# Warpage reduction by a ring stiffener

## Statement

A thin circular plate of radius $R$ has bending stiffness $D$, Poisson ratio $\nu$ and natural spherical curvature $k_0$. Its edge is joined to a slender ring that is flat when free of stress. The joined plate takes the spherical curvature

$$k=\frac{k_0}{1+s},\qquad s=\frac{EI}{D(1+\nu)R}.$$

Here $E$ is Young's modulus of the ring along its circumference, and $EI$ is its rigidity for bending out of the plane of the ring. The rise of the edge above the centre falls from $k_0R^2/2$ to $kR^2/2$, hence by the same factor $1/(1+s)$.

## Conventions

The coordinate $r$ is the distance from the axis and $z$ points upward from the mid-plane of the plate. The upward deflection is $w(r)$, the slope is $\varphi=w'$, and a prime denotes $d/dr$. Positive curvature means a dish with a raised edge, $w=kr^2/2$ with the centre at height zero.

The plate has thickness $h$ and Young's modulus $E_p$, so that

$$D=\frac{E_ph^3}{12(1-\nu^2)}.$$

Bending moments per unit length, $M_r$ and $M_t$, are positive when they promote positive curvature:

$$M_r=-\int_{-h/2}^{h/2}\sigma_r z\,dz,\qquad M_t=-\int_{-h/2}^{h/2}\sigma_t z\,dz.$$

The subscripts $r$ and $t$ denote the radial and the circumferential direction. For the ring cross-section $A$, the second moment of area about the radial axis through its centroid is

$$I=\int_A z^2\,dA.$$

## Premises

1. Plate and ring are linearly elastic. Slopes are small, the deflection is small compared with $h$, and terms quadratic in $w$ are dropped.
2. The plate is homogeneous and isotropic in its plane. It is in plane stress, and its normals stay straight and perpendicular to the mid-plane.
3. The stress-free strain of the plate is $-zk_0$ in every in-plane direction, with $k_0$ uniform. This defines the natural curvature.
4. The ring cross-section is symmetric about $z=0$ and small compared with $R$. To leading order in this ratio, the joint and the centre line of the ring share the radius $R$, the cross-section turns as a rigid figure, and the ring carries circumferential stress alone.
5. The joint is rigid, so the ring cross-section turns through the edge slope of the plate. No external load acts.

## Proof

### Step 1. The joint transmits a couple and no force

Plate and ring are both symmetric about $z=0$. In the linear theory their elastic energy is therefore a sum of a stretching part and a bending part without a cross term. The stress-free strain $-zk_0$ is odd in $z$ and enters the bending part alone. The stretching part is a positive quadratic form without a source, so its minimum is zero stretching. The mid-plane has no strain, and no radial force passes through the joint.

The structure and its natural curvature are unchanged by rotation about the axis. The minimum of the elastic energy is unique up to rigid motion, so the deflection depends on $r$ alone. Let $Q$ be the transverse shear force per unit length on a circle of radius $r$. Vertical equilibrium of the unloaded disc inside this circle requires $2\pi rQ=0$. Thus $Q=0$ everywhere, including the joint.

### Step 2. Moments in the plate

With straight normals and an unstretched mid-plane, the total strains are $-zw''$ radially and $-zw'/r$ circumferentially. Subtracting the stress-free strain gives the elastic strains

$$\varepsilon_r=-z(w''-k_0),\qquad \varepsilon_t=-z\left(\frac{w'}{r}-k_0\right).$$

Hooke's law in plane stress reads

$$\sigma_r=\frac{E_p}{1-\nu^2}(\varepsilon_r+\nu\varepsilon_t),\qquad
\sigma_t=\frac{E_p}{1-\nu^2}(\varepsilon_t+\nu\varepsilon_r).$$

Since $\int_{-h/2}^{h/2}z^2dz=h^3/12$, the moments become

$$M_r=D\left[w''-k_0+\nu\left(\frac{w'}{r}-k_0\right)\right],$$

$$M_t=D\left[\frac{w'}{r}-k_0+\nu(w''-k_0)\right].$$

### Step 3. The joined plate remains spherical

Moment equilibrium of a plate element with $Q=0$ is

$$\frac{d(rM_r)}{dr}-M_t=0.$$

The two terms, written with $\varphi=w'$, are

$$\frac{d(rM_r)}{dr}=D\left[r\varphi''+\varphi'+\nu\varphi'-(1+\nu)k_0\right],$$

$$M_t=D\left[\frac{\varphi}{r}+\nu\varphi'-(1+\nu)k_0\right].$$

Their difference no longer contains $\nu$ inside the bracket or $k_0$:

$$D\left(r\varphi''+\varphi'-\frac{\varphi}{r}\right)=0.$$

Trying $\varphi=r^n$ gives $n(n-1)+n-1=n^2-1=0$, so the general solution is

$$\varphi=kr+\frac{B}{r}.$$

The slope is finite at the centre, which requires $B=0$. With $w(0)=0$, integration gives $w=kr^2/2$. Both $w''$ and $w'/r$ equal $k$, and the moments are equal and uniform:

$$M_r=M_t=D(1+\nu)(k-k_0).$$

The ring therefore changes the size of the curvature while the plate keeps its spherical shape.

### Step 4. The couple acting on the ring

The ring exerts the couple $M_r(R)$ per unit length on the plate edge, counted positive in the sense that increases $\varphi$. By action and reaction, the plate exerts on the ring the couple

$$m=-M_r(R)=D(1+\nu)(k_0-k)$$

per unit length, counted in the same sense.

### Step 5. The resistance of the ring to rotation

Let every cross-section of the ring turn through the same angle $\varphi_R$. A point at height $z$ then moves radially by $u=-z\varphi_R$. The circle through this point changes its circumference from $2\pi R$ to $2\pi(R+u)$, to leading order in the slenderness. The circumferential strain and stress are

$$\varepsilon=-\frac{z\varphi_R}{R},\qquad \sigma=-\frac{Ez\varphi_R}{R}.$$

The bending moment carried by a cross-section, about its radial axis, is

$$M=-\int_A\sigma z\,dA=\frac{EI\varphi_R}{R}.$$

To relate $M$ to $m$, cut the ring along a diameter and consider one half. The distributed couple points along the tangent of the ring. Let $\theta$ run from $0$ at one cut to $\pi$ at the other. The tangential couples have a component of magnitude $m\sin\theta$ along the diameter through the cuts, and their components perpendicular to it cancel. Their resultant is

$$\int_0^\pi m\sin\theta\,R\,d\theta=2mR.$$

The two cut faces supply the balancing moment $2M$ about the same diameter. No joint force contributes, by Step 1. Hence $M=mR$, and

$$m=\frac{EI\varphi_R}{R^2}.$$

The angle $\varphi_R$ is the same around the ring, so the ring does not twist along its length. Its torsional rigidity does not enter.

### Step 6. Matching plate and ring

The rigid joint gives $\varphi_R=\varphi(R)=kR$. The ring relation becomes

$$m=\frac{EIk}{R}.$$

Equating this to the couple from Step 4 yields

$$D(1+\nu)(k_0-k)=\frac{EIk}{R}.$$

Collecting the terms in $k$,

$$k\left[D(1+\nu)+\frac{EI}{R}\right]=D(1+\nu)k_0.$$

Division by the bracket, followed by division of numerator and denominator by $D(1+\nu)$, gives the stated result. $\square$

## Confirmation by energy

The same result follows without the equilibrium of the half-ring. In a spherical state the elastic strain of the plate is $z(k_0-k)$ in both directions, and its energy is

$$U_p=\pi R^2\int_{-h/2}^{h/2}\frac{E_p}{1-\nu}z^2(k_0-k)^2dz
=\pi R^2D(1+\nu)(k-k_0)^2.$$

The circumferential strain of the ring is $-z\varphi_R/R=-zk$. Its energy is

$$U_r=2\pi R\int_A\frac{E}{2}z^2k^2\,dA=\pi R\,EI\,k^2.$$

Setting the derivative of the sum to zero gives

$$2\pi R^2D(1+\nu)(k-k_0)+2\pi R\,EI\,k=0.$$

Division by $2\pi R^2$ restores the balance of Step 6. The second derivative of the energy is positive, so the stationary point is the minimum.

## Consequences

**Limits.** For $EI=0$ the plate keeps its natural curvature. As $EI$ grows with the other quantities fixed, $k/k_0$ decreases steadily and tends to zero.

**Required rigidity.** To reach a chosen ratio $\rho=k/k_0$ with $0<\rho<1$, solve $\rho(1+s)=1$ for the ring rigidity:

$$EI=D(1+\nu)R\,\frac{1-\rho}{\rho}.$$

**Rectangular ring of the plate material.** Let the ring have radial width $b$ and total height $t$, with $E=E_p$. Then $I=bt^3/12$ and $D(1+\nu)=Eh^3/[12(1-\nu)]$, so that

$$s=(1-\nu)\frac{b}{R}\left(\frac{t}{h}\right)^3.$$

Young's modulus cancels. Doubling the width doubles $s$, while doubling the height multiplies it by 8.

**Stress caused by flattening.** The equal radial and circumferential stresses in the plate are

$$\sigma_r=\sigma_t=\frac{E_p}{1-\nu}z(k_0-k).$$

For positive $k_0$ the upper face is in tension and the lower face in compression. The largest magnitude, at $z=\pm h/2$, is

$$\sigma_{\max}=\frac{E_ph}{2(1-\nu)}(k_0-k).$$

A stiffer ring lowers $k$ and thereby raises this stress.

## Illustration: thinned silicon wafer with a retained rim

### Geometry and thermal condition

A silicon wafer with a (111) surface is thinned equally from both faces inside a retained silicon rim. The rim is thus symmetric about the mid-plane of the thinned plate. The dimensions are:

| Quantity | Value |
|---|---:|
| Plate radius $R$ | 48 mm |
| Plate thickness $h$ | 0.1 mm |
| Rim width $b$ | 2 mm |
| Total rim height $t$ | 0.5 mm |

The lower face of the plate is warmer than the upper face by $\Delta T=$ 0.1 K, with a linear temperature profile between them. The rim has the uniform temperature of the plate mid-plane. Relative to that temperature, the free thermal strain of the plate is $-\alpha\Delta T\,z/h$. Comparison with $-zk_0$ gives

$$k_0=\frac{\alpha\Delta T}{h}.$$

The compiled linear expansion coefficient at 293 K is $\alpha=$ 2.6 ppm/K (Kaye and Laby Online). Hence $k_0=$ 0.00260 m$^{-1}$.

### In-plane elastic constants

The compiled stiffnesses are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018). The cubic compliances follow from

$$S_{11}+2S_{12}=\frac{1}{C_{11}+2C_{12}},\quad
S_{11}-S_{12}=\frac{1}{C_{11}-C_{12}},\quad S_{44}=\frac{1}{C_{44}}.$$

Define $S=S_{11}-S_{12}-S_{44}/2$. In the cube axes, with $\delta$ the Kronecker symbol, the compliance tensor is

$$s_{ijkl}=S_{12}\delta_{ij}\delta_{kl}+\frac{S_{44}}{4}(\delta_{ik}\delta_{jl}+\delta_{il}\delta_{jk})+S\sum_{a=1}^{3}\delta_{ia}\delta_{ja}\delta_{ka}\delta_{la}.$$

A unit vector $\mathbf p$ in the (111) plane has components

$$p_a=\sqrt{\frac23}\cos\left(\theta+\frac{2\pi a}{3}\right),\qquad a=1,2,3.$$

The perpendicular in-plane unit vector is $\mathbf q=d\mathbf p/d\theta$. The required sums are

$$\sum_ap_a^4=\frac12,\qquad \sum_ap_a^2q_a^2=\frac16,\qquad \sum_ap_a^3q_a=0.$$

The first holds because the terms in $\cos2\theta$ and $\cos4\theta$ cancel over the three equally spaced angles. The second follows from $q_a^2=2/3-p_a^2$, and the third is one quarter of the derivative of the first. Therefore

$$\frac1E=s_{pppp}=S_{12}+\frac{S_{44}}2+\frac S2,\qquad
-\frac{\nu}{E}=s_{ppqq}=S_{12}+\frac S6.$$

Neither value depends on $\theta$, and $s_{pppq}=0$. The shear compliance also satisfies the isotropic relation:

$$s_{pqpq}=\frac{S_{44}}4+\frac S6=\frac{s_{pppp}-s_{ppqq}}2.$$

The plate is thus isotropic in its plane, and the rim has the same Young's modulus all around. The values are $E=$ 169 GPa and $\nu=$ 0.262.

### Result

The rim and plate have the same modulus, so

$$s=(1-\nu)\frac bR\left(\frac th\right)^3.$$

This gives $s=$ 3.84 and $k/k_0=$ 0.206. The outcome is:

| Quantity | Without rim | With rim |
|---|---:|---:|
| Curvature in m$^{-1}$ | 0.00260 | 5.37 × 10⁻⁴ |
| Edge rise in µm | 3.00 | 0.618 |

The rim lowers the warpage by 79.4 percent. The couple per unit length at the joint is 3.94 × 10⁻⁵ N, and the largest plate stress given by $\sigma_{\max}$ is 0.0236 MPa.

The total rim height $t$ is varied in the plot of the edge rise, for rim widths $b$ of 1 mm and 2 mm, with $R=$ 48 mm, $h=$ 0.1 mm and $\Delta T=$ 0.1 K held fixed. A rim no higher than the plate is thick leaves the rise almost unchanged, whereas a taller one soon removes most of it. The narrower rim reaches the same rise as the wider one at a height greater by only 26 percent, because $s$ is linear in $b$ but cubic in $t$.

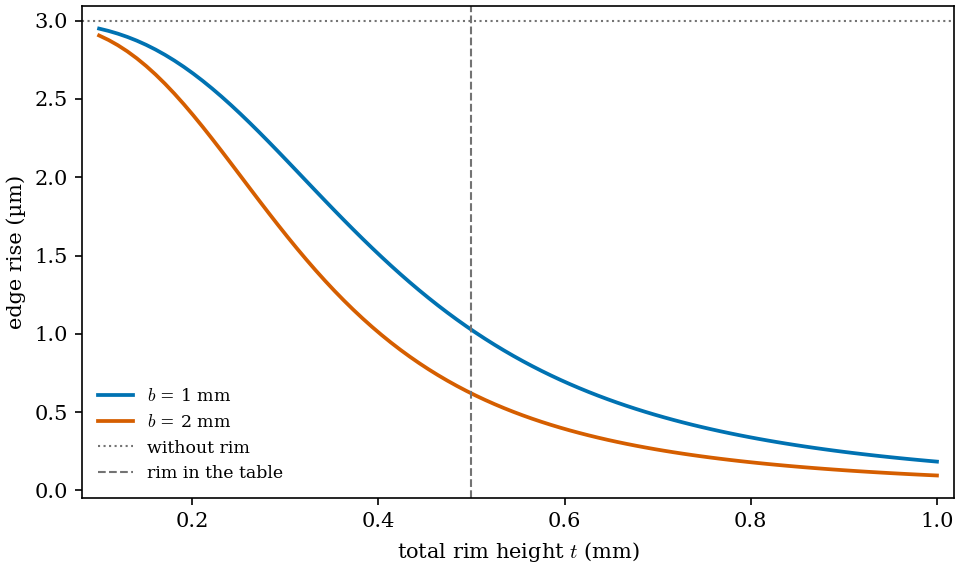

Even without the rim, the edge rise is less than one tenth of the plate thickness. The rim width and height are each less than one twentieth of the plate radius. These ratios accord with the small-deflection and slender-ring premises used in the calculation.